CONDUCTION AND RADIATION IN A ZIRCONIA THERMAL BARRIER COATING

PROBLEM (20 marks)

A zirconia coating of thickness L = 300 µm fills 0 ≤ x ≤ L. An opaque deposit covers its hot face x = 0, held at T₁ = 1350 K. A metal bond layer backs its cold face x = L, held at T₂ = 1250 K. There is no contact resistance at either face.

The coating is treated as a gray, isotropically scattering model medium. All its properties are assumed values:

  conductivity without radiation  k = 1.0 W m⁻¹ K⁻¹
  refractive index                n = 2.1
  absorption coefficient          κ = 1000 m⁻¹
  scattering coefficient          s = 9000 m⁻¹
  emissivity of both opaque layers, as seen from inside the coating
                                  ε = 0.8

Heat flow is steady and one-dimensional. Use the P1 approximation, and expand the emission to first order about T₀ = (T₁ + T₂)/2.

(a) Let G be the incident radiation (the intensity integrated over all directions) and u = 4n²σT⁴ − G. Derive the equation for u and find the width of its wall layers. [6]
(b) Derive the apparent conductivity k_app = qL/(T₁ − T₂), where q is the total heat flux. [7]
(c) Evaluate k_app, q, and the radiative share of the flux at the faces and at the midplane. [4]
(d) Find k_app for thicknesses of 100, 1000 and 3000 µm with the other data unchanged, and explain the trend. [3]

SOLUTION

(a) Equation for u

Let μ be the cosine of the angle to the x axis, β = κ + s the extinction coefficient, and E = 4n²σT⁴. The intensity I obeys

  μ dI/dx = κE/(4π) + sG/(4π) − βI.

P1 takes I = (G + 3q_r μ)/(4π), where q_r is the radiative flux. Integrating the transfer equation over all directions, first as it stands and then multiplied by μ, gives

  q_r′ = κ(E − G) = κu,
  q_r = −G′/(3β).

To first order about T₀,

  E = 4n²σT₀⁴ + S(T − T₀), with S = 16n²σT₀³.

The total flux q = −kT′ + q_r is constant, so kT″ = q_r′ = κu. Hence

  E″ = ST″ = Sκu/k,
  G″ = −3βκu.

Subtracting, and defining k_R = S/(3β),

  u″ = m²u, with m² = 3βκ(1 + k_R/k).

The solutions vary as exp(±mx), so the wall layers have width 1/m. The ratio k_R/k equals 4/(3N), where N = kβ/(4n²σT₀³) is the conduction-radiation parameter.

Values:
  T₀ = 1300 K
  β = 1.00 × 10⁴ m⁻¹
  S = 8790 W m⁻² K⁻¹
  k_R = 0.293 W m⁻¹ K⁻¹
  N = 4.55
  m = 6230 m⁻¹
  1/m = 161 µm

Two wall layers together measure 321 µm, which exceeds L. The layers therefore overlap.

(b) Apparent conductivity

Wall condition. Within P1, the flux crossing a plane in the +x direction is G/4 + q_r/2, and in the −x direction G/4 − q_r/2. At x = 0 the flux entering the coating is emission plus reflection:

  G/4 + q_r/2 = εE/4 + (1 − ε)(G/4 − q_r/2).

Solving for q_r, and treating x = L in the same way,

  q_r(0) = a u(0),  q_r(L) = −a u(L),  a = ε/[2(2 − ε)].

Symmetry. Suppose u contained an even part B cosh[m(x − L/2)]. Integrating q_r′ = κu across the slab and using the wall conditions would require

  −2aB cosh(mL/2) = (2κB/m) sinh(mL/2).

The factors multiplying B have opposite signs, so B = 0. With U = u(0),

  u = U sinh[m(L/2 − x)]/sinh(mL/2).

Total flux. Since G′ = ST′ − u′,

  q = −(k + k_R)T′ + u′/(3β).   (1)

Integrating (1) from 0 to L, with u(L) = −U,

  qL = (k + k_R)(T₁ − T₂) − 2U/(3β).   (2)

Finding U. Eliminating T′ between (1) and q_r = q + kT′ gives

  q_r = [k_R q + k u′/(3β)]/(k + k_R).   (3)

At x = 0, u′ = −mU coth(mL/2) and q_r = aU. Therefore

  U = k_R q/D,
  D = a(k + k_R) + [km/(3β)] coth(mL/2).

Substituting U into (2),

  k_app = (k + k_R)/[1 + 2k_R/(3βLD)].   (4)

Limits of (4):

  • L → ∞: the correction 2k_R/(3βLD) vanishes and k_app → k + k_R. At the midplane u′ = −mU/sinh(mL/2) → 0, so by (1) the flux there tends to (k + k_R) times the local temperature gradient in magnitude.
  • L → 0: coth(mL/2) → 2/(mL), so 3βLD → 2k and k_app → k.

(c) Values for the coating

  a = 0.333
  mL/2 = 0.934
  D = 0.714 W m⁻¹ K⁻¹
  2k_R/(3βLD) = 0.0911

Equation (4) then gives

  k_app = 1.185 W m⁻¹ K⁻¹,

compared with k + k_R = 1.293 W m⁻¹ K⁻¹. The flux is

  q = k_app(T₁ − T₂)/L = 3.95 × 10⁵ W m⁻².

Using k + k_R in Fourier's law across the whole coating would overstate this model flux by 9.1 percent.

Radiative share at a face, from q_r(0) = aU:

  q_r(0)/q = a k_R/D = 0.137.

By symmetry the share at x = L is the same. At the midplane, (3) gives

  q_r(L/2)/q = [k_R/(k + k_R)] {1 − km/[3βD sinh(mL/2)]} = 0.165.

The value with u′ = 0 would be k_R/(k + k_R) = 0.227. Even the midplane stays below it, because the wall layers overlap.

(d) Other thicknesses

Equation (4), with D recalculated for each L, gives:

  L (µm)     k_app (W m⁻¹ K⁻¹)
  100        1.101
  300        1.185
  1000       1.255
  3000       1.280

The trend follows from the product LD, which contains L and L coth(mL/2). With y = mL/2,

  d(y coth y)/dy = (sinh y cosh y − y)/sinh² y > 0,

because sinh 2y > 2y for y > 0. Thus LD grows with L, the correction in (4) shrinks, and k_app rises from k towards k + k_R. In this model the apparent conductivity belongs to the slab and its walls, and not to the medium alone.

At L = 2/m, where the two wall layers just fill the coating, k_app has already covered more than half of the rise from k to k + k_R. The curve shows (4) against L on a logarithmic scale, with the faces held at 1350 K and 1250 K, ε = 0.8 and all other properties as given in the problem.

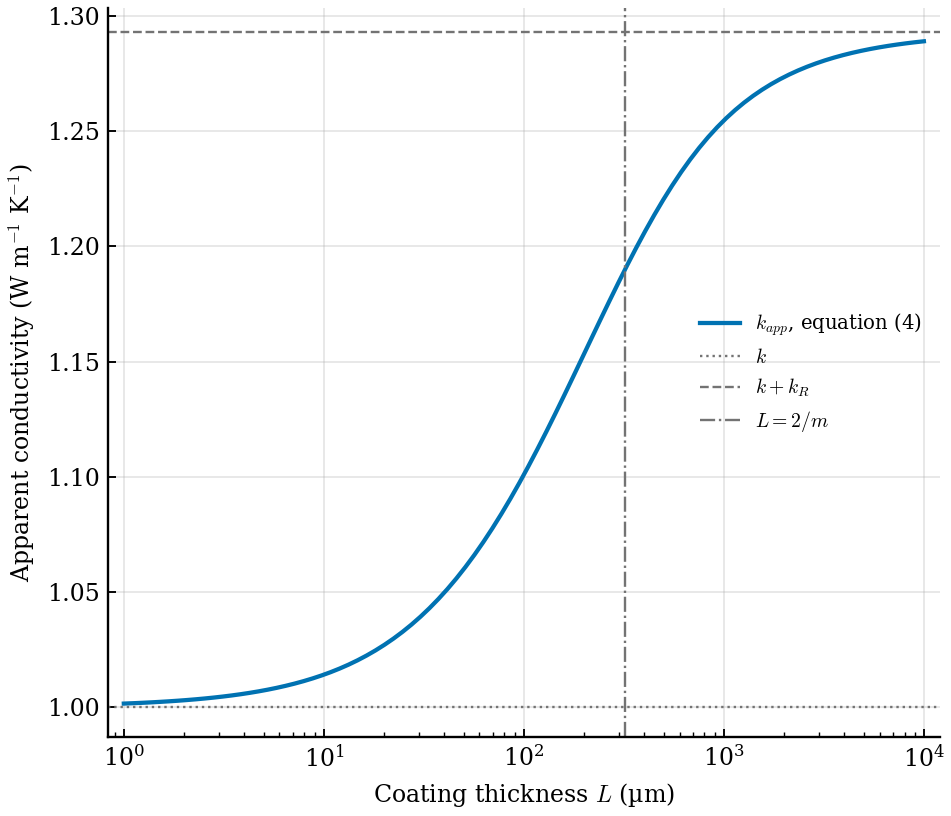

ANSWERS

  1/m = 161 µm
  k_app = 1.185 W m⁻¹ K⁻¹
  q = 3.95 × 10⁵ W m⁻²
  radiative share: 0.137 at the faces, 0.165 at the midplane